# Why does site blocking drop out of the collective diffusion coefficient?

## Question

I use a square lattice gas as a reference model for H on Ni(100) at 0.2 monolayer. Each adatom tries to hop to its nearest neighbours, and an attempt fails if the target site is occupied. There is no other interaction.

In equilibrium at coverage $\theta$, a target site is empty with probability $1-\theta$. Accordingly, the jump diffusion coefficient, taken from the motion of the centre of mass, is $(1-\theta)\Gamma a^2/4$. Yet I am told that a coverage profile spreads with $\Gamma a^2/4$ at every coverage. Where does the factor $1-\theta$ go? Can this be shown in two ways that don't lean on each other?

## Answer

Blocking removes equally many hops in the two directions across each bond, so it cancels from the net flow. In thermodynamic language, the reduced mobility is compensated by a stiffer chemical potential. Each statement leads to its own derivation.

### Model and conventions

The sites form a square lattice of spacing $a$, and all have the same energy. The occupation of site $i$ is $n_i=0$ or $1$, and one monolayer means one adatom per site. $\Gamma$ is the total attempt rate of one adatom, so it attempts a hop in each of the four directions at rate $\Gamma/4$. A hop from $i$ to a neighbour $j$ therefore occurs at rate

$$\frac{\Gamma}{4}\,n_i(1-n_j).$$

Two coefficients have to be kept apart:

- The **collective coefficient** $D_c$ governs the decay of a long-wavelength coverage profile. A mode of wavevector $\mathbf k$ decays at a rate $\lambda(\mathbf k)$, and $D_c=\lim_{k\to0}\lambda/k^2$.
- The **jump coefficient** $D_J$ describes equilibrium motion of the centre of mass. If $\mathbf R(t)$ is the sum of the displacements of all $N$ adatoms, then $D_J=\langle|\mathbf R(t)|^2\rangle/(4Nt)$ at long times.

### Derivation 1: balance the hops at one site

Let $\theta_i=\langle n_i\rangle$ be the mean occupation, averaged over initial configurations and over the random hops. Site $i$ gains adatoms from its four neighbours $j$ and loses adatoms to them:

$$\frac{d\theta_i}{dt}=\frac{\Gamma}{4}\sum_{j}\big\langle n_j(1-n_i)-n_i(1-n_j)\big\rangle .$$

Expand the bracket:

$$n_j-n_jn_i-n_i+n_in_j=n_j-n_i .$$

The pair terms cancel in every configuration, before any average is taken. Hence

$$\frac{d\theta_i}{dt}=\frac{\Gamma}{4}\sum_{j}(\theta_j-\theta_i).$$

This equation is closed and linear in the mean coverage. No factorisation such as $\langle n_in_j\rangle=\theta_i\theta_j$ has been used.

To read off $D_c$, insert a sinusoidal profile about a mean coverage $\theta$:

$$\theta_i(t)=\theta+A\,e^{-\lambda t}\cos(\mathbf k\cdot\mathbf r_i).$$

The amplitude $A$ is small enough to keep $\theta_i$ between 0 and 1. The sum over the four neighbours gives

$$\lambda(\mathbf k)=\frac{\Gamma}{2}\left[2-\cos(k_xa)-\cos(k_ya)\right].$$

For small $ka$, each cosine is $1-(k_{x,y}a)^2/2$ up to fourth order, so

$$\lambda(\mathbf k)=\frac{\Gamma a^2}{4}\,k^2+O(k^4),\qquad \boxed{D_c=\frac{\Gamma a^2}{4}} .$$

The mean coverage thus obeys a linear lattice diffusion equation exactly. For profiles that vary slowly over one spacing, this becomes $\partial\theta/\partial t=D_c\nabla^2\theta$. The mean coverage $\theta$ does not enter $\lambda$.

### Derivation 2: mobility times thermodynamic stiffness

This route starts from equilibrium fluctuations and does not use the rate equation for $\theta_i$.

**Step 1: the jump coefficient.** Put $N$ adatoms on a periodic lattice of $M$ sites, and count displacements without wrapping them at the boundary. Every allowed hop and its reverse have the same rate, so in equilibrium all configurations of $N$ adatoms are equally likely.

A hop along $\pm x$ changes $R_x^2$ by $\pm2aR_x+a^2$. The terms linear in $R_x$ contribute $2\langle R_xV_x\rangle$ to $d\langle R_x^2\rangle/dt$, where $V_x$ is the mean rate of change of $R_x$ in a given configuration:

$$V_x=\frac{\Gamma a}{4}\sum_i n_i\left[(1-n_{i+x})-(1-n_{i-x})\right]
=\frac{\Gamma a}{4}\sum_i\left(n_in_{i-x}-n_in_{i+x}\right)=0 .$$

Here $i\pm x$ denotes the neighbour of $i$ along $\pm x$. The two sums are equal because shifting the index by one site turns one into the other. The $a^2$ terms remain.

For two different sites, equal likelihood of the configurations gives

$$\langle n_i(1-n_j)\rangle=\frac{N}{M}\,\frac{M-N}{M-1}.$$

There are $M$ sites and two directions along $x$, so

$$\frac{d\langle R_x^2\rangle}{dt}=\frac{\Gamma a^2}{2}\,N\,\frac{M-N}{M-1}.$$

The $y$ direction contributes the same amount. Dividing the sum by $4N$ and letting $M\to\infty$ at fixed $\theta=N/M$ gives

$$D_J=(1-\theta)\frac{\Gamma a^2}{4}.$$

**Step 2: the chemical potential.** The number of configurations is $W(N)=\binom{M}{N}$, and the free energy is $N\varepsilon-k_BT\ln W(N)$, with site energy $\varepsilon$. Adding one adatom costs

$$\mu=\varepsilon-k_BT\ln\frac{W(N+1)}{W(N)}
=\varepsilon+k_BT\ln\frac{N+1}{M-N}
\;\longrightarrow\;\varepsilon+k_BT\ln\frac{\theta}{1-\theta}.$$

Therefore

$$\frac{\theta}{k_BT}\frac{d\mu}{d\theta}=\frac{1}{1-\theta}.$$

**Step 3: join the two.** Apply a weak force $\mathbf F$ to every adatom, with forward and backward hop rates that obey detailed balance in the force field. The fluctuation–dissipation theorem then gives a mean drift velocity $D_J\mathbf F/k_BT$. With the areal density $\theta/a^2$, the flux is

$$\mathbf J=\frac{1}{a^2}\left(-D_c\nabla\theta+\frac{\theta D_J}{k_BT}\mathbf F\right).$$

Let the force come from a weak, slowly varying potential $U$, so that $\mathbf F=-\nabla U$. In equilibrium $\mu(\theta)+U$ is uniform, which means $\mathbf F=(d\mu/d\theta)\nabla\theta$, and the flux vanishes. It follows that

$$D_c=D_J\,\frac{\theta}{k_BT}\frac{d\mu}{d\theta}
=(1-\theta)\frac{\Gamma a^2}{4}\cdot\frac{1}{1-\theta}=\frac{\Gamma a^2}{4}.$$

This holds for $0<\theta<1$. The missing factor has gone into the thermodynamic stiffness.

Step 3 is plotted here against coverage, with both diffusion coefficients divided by $\Gamma a^2/4$, so the curves hold for any fixed $\Gamma$ and $a$. On the logarithmic scale, the falling jump coefficient and the rising thermodynamic factor are mirror images, and their product, the collective coefficient, stays flat.

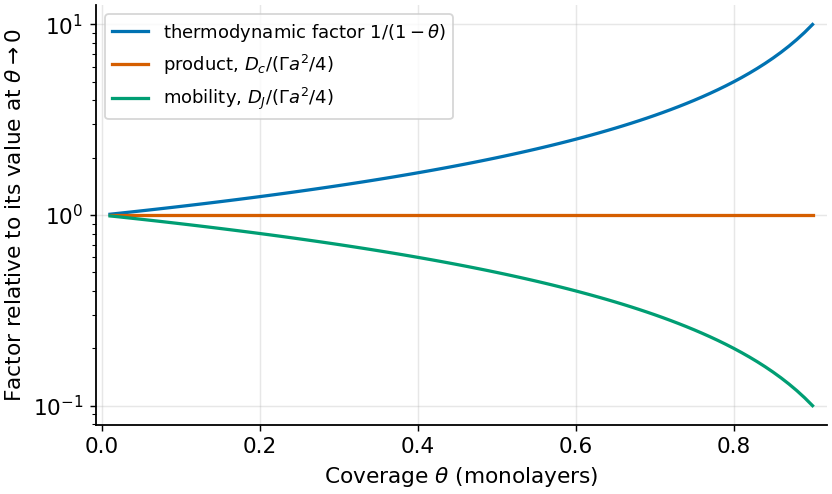

### Numbers for your reference model

Take an assumed site spacing of 0.25 nm and an assumed total attempt rate of 10⁹ s$^{-1}$. The results belong to this model, not to measured H on Ni(100).

| Quantity at 0.2 monolayer | Value |
|---|---|
| Jump coefficient $D_J$ | 1.25 × 10⁻⁷ cm²/s |
| Thermodynamic factor $1/(1-\theta)$ | 1.25 |
| Collective coefficient $D_c$ | 1.56 × 10⁻⁷ cm²/s |

Now consider a coverage ripple of period 10 nm along a lattice axis. The lattice formula for $\lambda$ gives a decay time of 162.4 ns, and the continuum expression $1/(D_ck^2)$ gives 162.1 ns. Putting $D_J$ in place of $D_c$ would give 202.6 ns, which is too long by the factor $1/(1-\theta)$, apart from the small lattice correction.

### What each route assumes

**Both routes** assume equivalent sites, nearest-neighbour hops, and an attempt rate that does not depend on the surrounding adatoms. Double occupancy is the sole restriction. The equal rates in the two directions of a bond cancel the pair terms in the first route and make $V_x$ vanish in the second.

**Derivation 1** needs no equilibrium, no temperature and no weak gradient for its lattice equation. The initial adatoms may be correlated, and the profile may have any amplitude compatible with $0\le\theta_i\le1$. Long wavelength enters when the lattice equation is replaced by the continuum equation with coefficient $D_c$.

**Derivation 2** assumes equilibrium fluctuations, a large lattice, linear response to a weak force, and a profile slow enough for a local chemical potential to exist. It therefore establishes $D_c$ for small, slow departures from equilibrium. In return, it yields $D_J$ and shows how $D_J$ can depend on coverage while $D_c$ does not.